# Optimum pillar width set by built-in depletion

A charge-balanced drift region is a row of alternating n and p pillars of equal width $w$ and equal doping $N$. Let the dose $D=Nw$ of each pillar be fixed. The specific on-resistance then has a minimum at a finite width,

$$w_{opt}=\frac{9\,\varepsilon V_{bi}}{qD},\qquad R_{min}=\frac{54\,\varepsilon V_{bi}L}{q^2\mu D^2},$$

and at this minimum two thirds of the conducting pillar is depleted. This guide derives the result twice. At each **Predict**, cover the lines below it and write down your answer before reading on.

## The structure and the conventions

- The current flows in the n pillars, along their length $L$. The p pillars are held at the source potential and carry no current.
- $q$ is the positive elementary charge, $\varepsilon$ the permittivity of the semiconductor, and $\mu$ the electron mobility.
- $V_{bi}$ is the built-in potential of a pillar junction. It is held fixed while $w$ and $N$ change.
- Zero drain bias means the limit of vanishing drain voltage, so the voltage across each junction is $V_{bi}$ along the whole length.
- Specific resistance $R$ is resistance times area. The area counts both kinds of pillar, so one n pillar of depth $Z$ is charged with the area $2wZ$.
- $x$ is the depletion width on one side of one junction.

Why hold $D$ fixed? Suppose a reverse bias depletes the pillars completely. By symmetry the lateral field vanishes at the middle of each pillar. Gauss's law applied to half a pillar then gives the lateral field at the junction:

$$E_{lat}=\frac{qN(w/2)}{\varepsilon}=\frac{qD}{2\varepsilon}.$$

The width has dropped out. Fixing the dose therefore fixes this field, and $w$ remains free to be chosen for low resistance.

**Predict.** Ignore depletion for a moment. At fixed dose, does a narrower pillar raise or lower $R$?

It lowers $R$. The pillar has resistance $L/(q\mu N wZ)=L/(q\mu DZ)$, which does not depend on $w$. Multiplying by the area $2wZ$ gives

$$R_0=\frac{2wL}{q\mu D}.$$

Narrow pillars pack more parallel channels of the same conductance into each unit of area. Without depletion there would be no optimum, since $R_0$ falls toward zero with $w$. The built-in depletion layers supply the opposing effect.

## First derivation: potential drop and a derivative

### Step 1: the depletion width

Take one junction, with fully ionised dopants and no mobile carriers inside the depletion layers. Neutrality and equal doping make the two layers equally wide. Let $s$ be the distance from the junction into either side. The field magnitude is zero at $s=x$ and rises linearly toward the junction:

$$E(s)=\frac{qN}{\varepsilon}(x-s).$$

**Predict.** What total potential drop do the two layers produce? Watch for a factor of two.

Each side contributes $qNx^2/(2\varepsilon)$, so the two sides together contribute

$$V_{bi}=2\int_0^x E(s)\,ds=\frac{qNx^2}{\varepsilon},\qquad x=\sqrt{\frac{\varepsilon V_{bi}}{qN}}.$$

Now insert $N=D/w$ and define the length

$$a=\frac{\varepsilon V_{bi}}{qD}.$$

The depletion width becomes $x=\sqrt{aw}$.

### Step 2: the resistance

An n pillar has a junction on its left and another on its right. Its undepleted core therefore has width $w-2x$, and the resistance of the core is $L/[q\mu N(w-2x)Z]$. Multiplication by $2wZ$ gives

$$R=\frac{2wL}{q\mu N(w-2x)}=\frac{2L}{q\mu D}\,\frac{w^2}{w-2\sqrt{aw}}.$$

A conducting core exists when $w>2\sqrt{aw}$, that is, when $w>4a$.

**Predict.** What happens to $R$ at the two ends of the range $w>4a$?

As $w$ falls to $4a$ the core closes and $R$ diverges. As $w$ grows without bound, the depleted fraction $2\sqrt{a/w}$ tends to zero and $R$ grows in proportion to $w$. A continuous function that diverges at both ends has a minimum between them.

### Step 3: the minimum

The square root becomes harmless with $y=\sqrt w$ and $b=\sqrt a$. The width-dependent factor is then

$$g(y)=\frac{y^4}{y^2-2by}=\frac{y^3}{y-2b}.$$

**Predict.** Differentiate $g$ and find its stationary point before looking.

The quotient rule gives

$$g'(y)=\frac{3y^2(y-2b)-y^3}{(y-2b)^2}=\frac{2y^2(y-3b)}{(y-2b)^2}.$$

For $y>2b$ the sign of $g'$ is the sign of $y-3b$. Thus $g$ falls until $y=3b$ and rises afterwards, so $y=3b$ is the global minimum on the conducting range. Returning to the width,

$$w_{opt}=9a=\frac{9\varepsilon V_{bi}}{qD}.$$

The depletion width there is $x=\sqrt{a\cdot 9a}=3a=w_{opt}/3$. The two layers together take two thirds of the pillar. Finally $g(3b)=27b^3/b=27a$, so

$$R_{min}=\frac{2L}{q\mu D}\,27a=\frac{54\,\varepsilon V_{bi}L}{q^2\mu D^2}.$$

## Second derivation: energy, transit time and an inequality

This route finds the depletion width by minimising an energy, finds the resistance by counting mobile charge, and locates the optimum without a derivative with respect to the width.

### Step 1: depletion as an energy balance

Start with every pillar neutral right up to the junction. Let electrons from an n layer of thickness $x$ cross the junction and fill the holes of an equally thick p layer. The number of electron–hole pairs removed per junction area is $Nx$. The Fermi levels of the separate neutral pillars differ by $qV_{bi}$, and each removed pair is taken to release this free energy.

**Predict.** The release is linear in $x$ and favours a wider layer. What opposes it, and with what power of $x$?

The exposed dopant charge creates a field, and the field stores energy. Gauss's law gives the field magnitude $qN(x-s)/\varepsilon$ at distance $s$ from the junction on either side. The stored energy per junction area is

$$2\int_0^x\frac{\varepsilon}{2}\left[\frac{qN(x-s)}{\varepsilon}\right]^2ds=\frac{q^2N^2x^3}{3\varepsilon}.$$

It grows as the cube of $x$. The total change in free energy per junction area is

$$U(x)=\frac{q^2N^2x^3}{3\varepsilon}-qNxV_{bi}.$$

Setting $dU/dx=0$ gives

$$\frac{q^2N^2x^2}{\varepsilon}=qNV_{bi},\qquad x^2=\frac{\varepsilon V_{bi}}{qN}.$$

The second derivative $2q^2N^2x/\varepsilon$ is positive, so this is the equilibrium width.

### Step 2: the depleted fraction as the variable

Let $f=2x/w$ be the depleted fraction of an n pillar. With $N=D/w$,

$$f^2=\frac{4x^2}{w^2}=\frac{4\varepsilon V_{bi}}{qDw},\qquad w=\frac{4\varepsilon V_{bi}}{qDf^2}.$$

Each conducting width corresponds to one value of $f$ between 0 and 1, so minimising over $f$ is the same as minimising over $w$.

### Step 3: resistance from transit time

The mobile charge in one n pillar has magnitude

$$Q=qD(1-f)LZ.$$

A small drain voltage $V$ makes a uniform field $V/L$ along the pillar, and the electrons drift at speed $\mu V/L$.

**Predict.** How long does an electron take to cross the length, and what current follows?

The transit time is $\tau=L^2/(\mu V)$. The mobile charge is replaced once in each transit time, so the current is

$$I=\frac{Q}{\tau}=\frac{q\mu D(1-f)ZV}{L}.$$

The specific resistance is $(V/I)$ times $2wZ$:

$$R=\frac{2wL}{q\mu D(1-f)}=\frac{8\varepsilon V_{bi}L}{q^2\mu D^2}\,\frac{1}{f^2(1-f)}.$$

All dependence on the width now sits in the product $f^2(1-f)$. One factor of this product rewards narrow pillars, and the other penalises the loss of carriers.

### Step 4: the largest product

**Predict.** Which $f$ between 0 and 1 makes $f^2(1-f)$ largest?

Expanding the right-hand side confirms the identity

$$\frac{4}{27}-f^2(1-f)=\left(f-\frac23\right)^2\left(f+\frac13\right).$$

For positive $f$ the right-hand side is never negative, and it vanishes at $f=2/3$. Hence $f^2(1-f)\le 4/27$, with equality at $f=2/3$. The corresponding width and resistance are

$$w_{opt}=\frac{4\varepsilon V_{bi}}{qD}\cdot\frac94=\frac{9\varepsilon V_{bi}}{qD},$$

$$R_{min}=\frac{8\varepsilon V_{bi}L}{q^2\mu D^2}\cdot\frac{27}{4}=\frac{54\,\varepsilon V_{bi}L}{q^2\mu D^2}.$$

Both results agree with the first derivation.

## What each route assumes

Both routes share these premises:

- The pillars have equal widths and equal, uniform, fully ionised doping.
- The depletion layers contain no mobile carriers and end abruptly at neutral cores.
- $D$, $V_{bi}$, $\mu$, $\varepsilon$ and $L$ stay fixed as $w$ changes.
- The drain voltage is vanishingly small, and the resistance counted is that of the n pillars over the length $L$.

The first route also takes the potential difference between neighbouring neutral cores to be $V_{bi}$, and it treats the core as an ohmic bar. It needs no statement about energy.

The second route also assumes that the layers settle at the minimum of $U$, with a fixed release $qV_{bi}$ per removed pair. It treats the current as mobile charge divided by transit time. It does not impose the potential drop: the energy balance yields the same relation between $x$ and $V_{bi}$.

The routes have Gauss's law in common, since both use the linear field profile. They differ in the condition that fixes $x$, in the account of conduction, and in the proof of the minimum.

## Numbers for a silicon model

Take a dose $D$ of 2 × 10¹² cm⁻² and an assumed built-in potential of 0.8 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The model drift region has length 3 µm and an assumed electron mobility of 800 cm²/(V s).

**Predict.** Estimate the optimum width from $9\varepsilon V_{bi}/(qD)$. Is it closer to ten nanometres, a few hundred nanometres, or ten micrometres?

The length $a$ is 25.9 nm, and the model gives:

| Quantity | Formula | Value |
|---|---|---|
| Closing width | $4a$ | 103 nm |
| Optimum width | $9a$ | 233 nm |
| Depletion width per junction | $3a$ | 77.6 nm |
| Undepleted core | $3a$ | 77.6 nm |
| Doping at the optimum | $D/w_{opt}$ | 8.59 × 10¹⁶ cm⁻³ |
| Minimum specific resistance | $54aL/(q\mu D)$ | 1.63 × 10⁻⁴ Ω cm² |

The undepleted core is as wide as each of the two depletion layers beside it. The resistance is three times the value $R_0$ that the same pillars would have without depletion, because one third of their electrons remain.

## How costly is a wrong width?

Let $t=w/w_{opt}$. Substituting $w=9at$ into the resistance formula and dividing by $R_{min}$ gives

$$\frac{R}{R_{min}}=\frac{t^{3/2}}{3\sqrt t-2},\qquad t>\frac49.$$

The depleted fraction is $f=2/(3\sqrt t)$.

**Predict.** Which costs more: halving the optimum width, or doubling it?

| $w/w_{opt}$ | $w$ (nm) | Depleted fraction | $R/R_{min}$ |
|---|---|---|---|
| 0.5 | 116 | 0.943 | 2.91 |
| 0.75 | 175 | 0.770 | 1.09 |
| 1 | 233 | 0.667 | 1 |
| 1.5 | 349 | 0.544 | 1.10 |
| 2 | 466 | 0.471 | 1.26 |

Halving costs more. The half-width pillar lies close to the closing width, at $t=4/9$, where the resistance diverges. Doubling leaves a larger conducting fraction and pays through the reduced number of pillars per area.

The plot below shows $R/R_{min}$ from half to double the optimum width, at fixed $D$, $V_{bi}$, $\varepsilon$, $\mu$ and $L$, together with the resistance $R_0$ without depletion on the same scale. On the logarithmic width axis halving and doubling lie equally far from the optimum, yet the curve with depletion climbs much more steeply on the narrow side. Without depletion the resistance only falls as the pillar narrows, and there is no minimum.

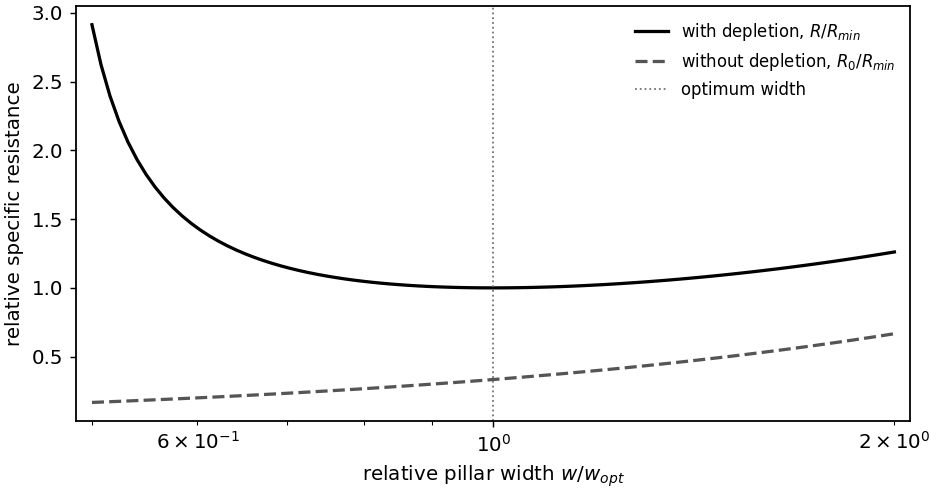

Near the optimum the first-order change vanishes. Expansion to second order gives

$$\frac{R}{R_{min}}\approx1+\frac34(t-1)^2.$$

## How much reverse bias closes the optimum pillar?

Now apply the same lateral reverse bias $V_R$ to every junction. The junction voltage becomes $V_{bi}+V_R$.

**Predict.** Two thirds of the pillar is depleted at $V_R=0$. Does closing the remaining third take less or more than $V_{bi}$?

The depletion layers meet at $x=w/2$. The relation between voltage and depletion width gives

$$V_{bi}+V_R=\frac{qN}{\varepsilon}\left(\frac w2\right)^2=\frac{qDw}{4\varepsilon}.$$

At $w=w_{opt}$ the right-hand side is $\frac94V_{bi}$, so $V_R=\frac54V_{bi}$. It takes more than $V_{bi}$: in the silicon model, 1 V. At this full depletion the lateral junction field is $qD/(2\varepsilon)$, or 1.55 × 10⁵ V/cm.

## Problems with answers

**1. A different constraint.** Hold the doping $N$ fixed instead of the dose. Is there still an optimum width?

*Answer.* The depletion width $x$ is now constant, and

$$R=\frac{2L}{q\mu N(1-2x/w)}.$$

This decreases steadily as $w$ grows and approaches $2L/(q\mu N)$. There is no minimum at finite width. The optimum found above belongs to the fixed-dose constraint, under which a wider pillar must be more lightly doped.

**2. A higher dose.** Double the dose at the same $V_{bi}$, $\mu$ and $L$. How do the optimum width, the doping and the minimum resistance change?

*Answer.* The width scales as $1/D$, so it halves to 116 nm. The doping $D/w_{opt}$ scales as $D^2$ and becomes four times as large. The resistance scales as $1/D^2$ and falls to one quarter, 4.09 × 10⁻⁵ Ω cm². The lateral field at full depletion doubles.

**3. Mobility that falls with doping.** Replace the constant mobility by the model law $\mu=\mu_0(N_0/N)^m$, with constants $\mu_0$ and $N_0$ and $0\le m<1$. Find the new optimum.

*Answer.* At fixed dose $N=D/w$, so $\mu$ is proportional to $w^m$ and $R$ is proportional to $w^{1-m}/(1-f)$. Since $w=4a/f^2$, the quantity to maximise is $f^{2-2m}(1-f)$. Its logarithm has a negative second derivative for $0<f<1$, so the stationary point is the maximum:

$$\frac{2-2m}{f}=\frac{1}{1-f},\qquad f=\frac{2-2m}{3-2m}.$$

The optimum width is therefore

$$w=\frac{4a}{f^2}=a\left(\frac{3-2m}{1-m}\right)^2=a\left(2+\frac{1}{1-m}\right)^2.$$

At $m=0$ this returns $9a$. The last form increases with $m$, so a mobility that falls with doping moves the optimum to wider, more lightly doped pillars.